Set a ruler upright on the figure below, through the point where the orange dashed line crosses the contour for gain 10. Follow it up to the purple dashed line and read the contour that passes through that point. Its gain is the square of the first.

The gain is the tunnelling rate of a proton between two equivalent oxygen sites, averaged over the O–O vibration, divided by the rate at the mean distance. It comes from a weak-coupling rate model with round, illustrative parameters and a reorganization energy that does not depend on distance. The coupling falls as $e^{-\alpha x}$, where $x$ is the departure from the mean O–O distance and $\alpha = 25.1$ Å$^{-1}$.

Along the ruler the vibrational quantum and the temperature are fixed. Halving the reduced mass therefore doubles the variance $s^2$, where $s$ is the rms spread. For a slow mode the gain is $e^{2\alpha^2s^2}$; for a fast one it is $e^{\alpha^2s^2}$. Doubling $s^2$ squares both, and the ruler shows that the rule also holds, to reading accuracy, between these limits.

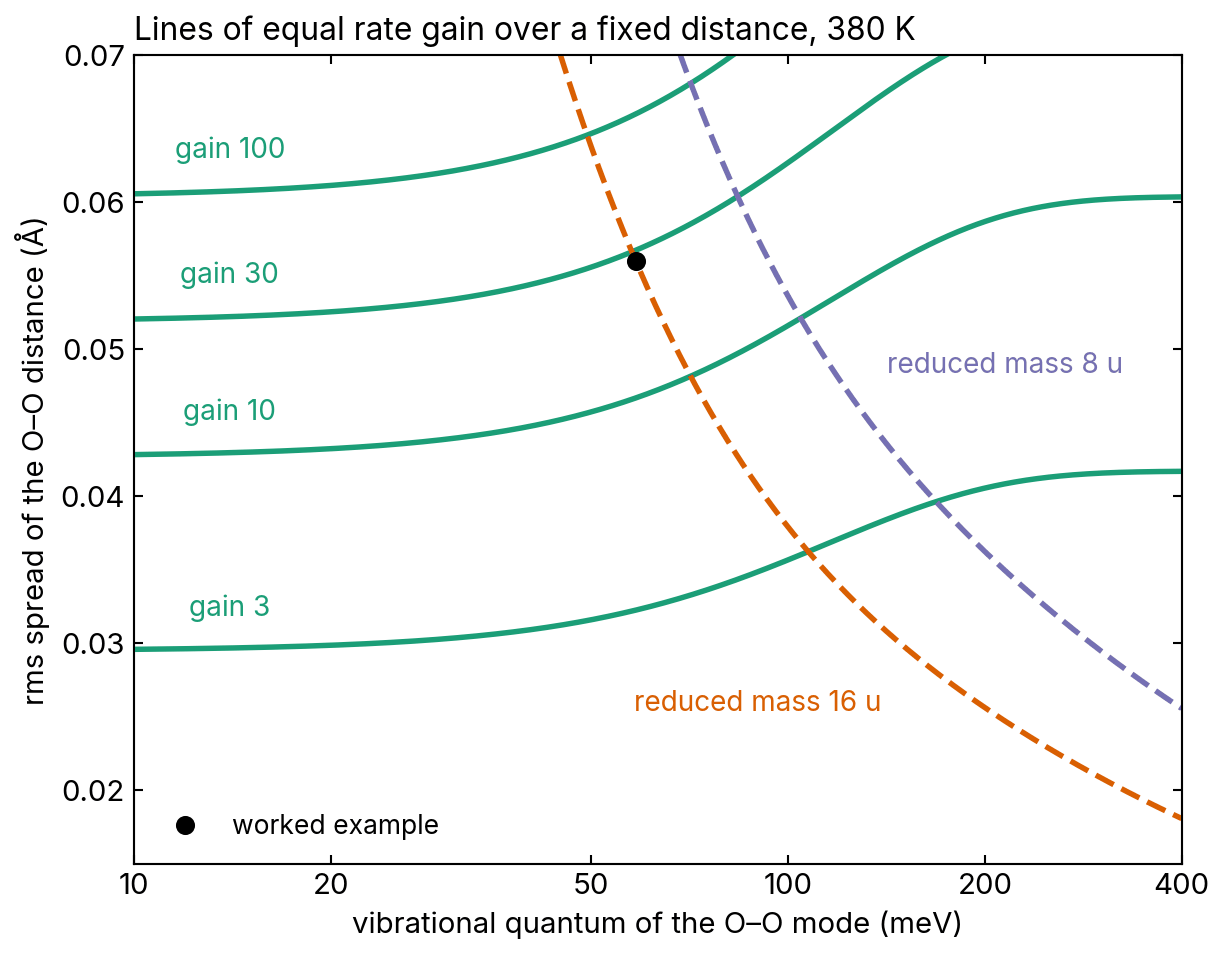

**Prediction: replace the transferring proton by a deuteron, and every teal line keeps its place but has its gain squared.**

At a given quantum, the spread enters the gain only through the product $\alpha s$. In the semiclassical picture the tunnelling exponent grows as the square root of the particle's mass, so $\alpha$ should rise by about $\sqrt2$, to 35.5 Å$^{-1}$. That doubles $\alpha^2s^2$, just as the step from orange to purple does. The heavier tunnelling particle imitates a lighter oxygen oscillator.

Redrawn for the deuteron with the same four gains, the teal family would sink by a factor $\sqrt2$. The new gain 10 contour would start at the left edge near 0.030 Å, just above the lowest line drawn now. The dashed lines would stay put, since they describe the oxygen motion, if the small mass added to the moving groups is neglected. The orange line would then meet each contour at the quantum where the purple line meets it today.

This ties a vibrational spectrum to a kinetic experiment. Let $F$ be the proton's gain, and let $k_{\rm H}$ and $k_{\rm D}$ be the averaged rates of the two isotopes. The deuteron's gain is about $F^2$, so

$$
\frac{k_{\rm H}}{k_{\rm D}}\simeq
\left(\frac{k_{\rm H}}{k_{\rm D}}\right)_{\rm fixed}\frac{F}{F^2}
=\frac{1}{F}\left(\frac{k_{\rm H}}{k_{\rm D}}\right)_{\rm fixed},
$$

where "fixed" means both rates taken at the mean distance. The contour label is thus also the factor by which the vibration shrinks the isotope effect. Spectroscopy supplies the quantum, the moving mass selects the dashed line, and the contour at that point gives the expected reduction. Where orange crosses gain 10, the measured isotope ratio should be a tenth of its fixed-distance value.

The argument can also run backwards. Given a calculated fixed-distance ratio, a measured isotope ratio yields $F$. Together with the quantum, $F$ picks out a height on the figure: an rms O–O spread that diffraction could test, once static disorder is separated from vibration.

Three of the assumptions bear directly on the isotope ratio. First, deuteration must leave the mean O–O distance alone. Hydrogen bonds can lengthen when deuterated, and an extra 0.01 Å would multiply the deuteron rate by $e^{-2(35.5)(0.01)}\simeq0.49$. That alone would double the isotope ratio and hide part of the reduction.

Second, the reorganization energy must not vary with the O–O distance. If it scaled as the square of the hop length, both isotopes would gain the same extra slope in the logarithm of the rate, about 12 Å$^{-1}$, and squaring would fail. For a slow, classical mode with a spread of 0.05 Å, the proton's gain would rise from 24 to about 130, but the isotope reduction only from 24 to about 44. Reading $F$ from the isotope ratio would then give a value three times too small.

Third, the exponential coupling law must hold at the short distances that carry the rate. For the proton with a slow, classical mode, it gives a gain of 3.1 at a spread of 0.03 Å, against 2.9 with the coupling computed from the model's double well. At 0.07 Å the two values are 490 and 96. The deuteron, with its steeper coupling, draws its rate from still shorter distances. The squaring rule is therefore best tested near the lowest contour, where a proton gain of 3 should become a deuteron gain of about 9.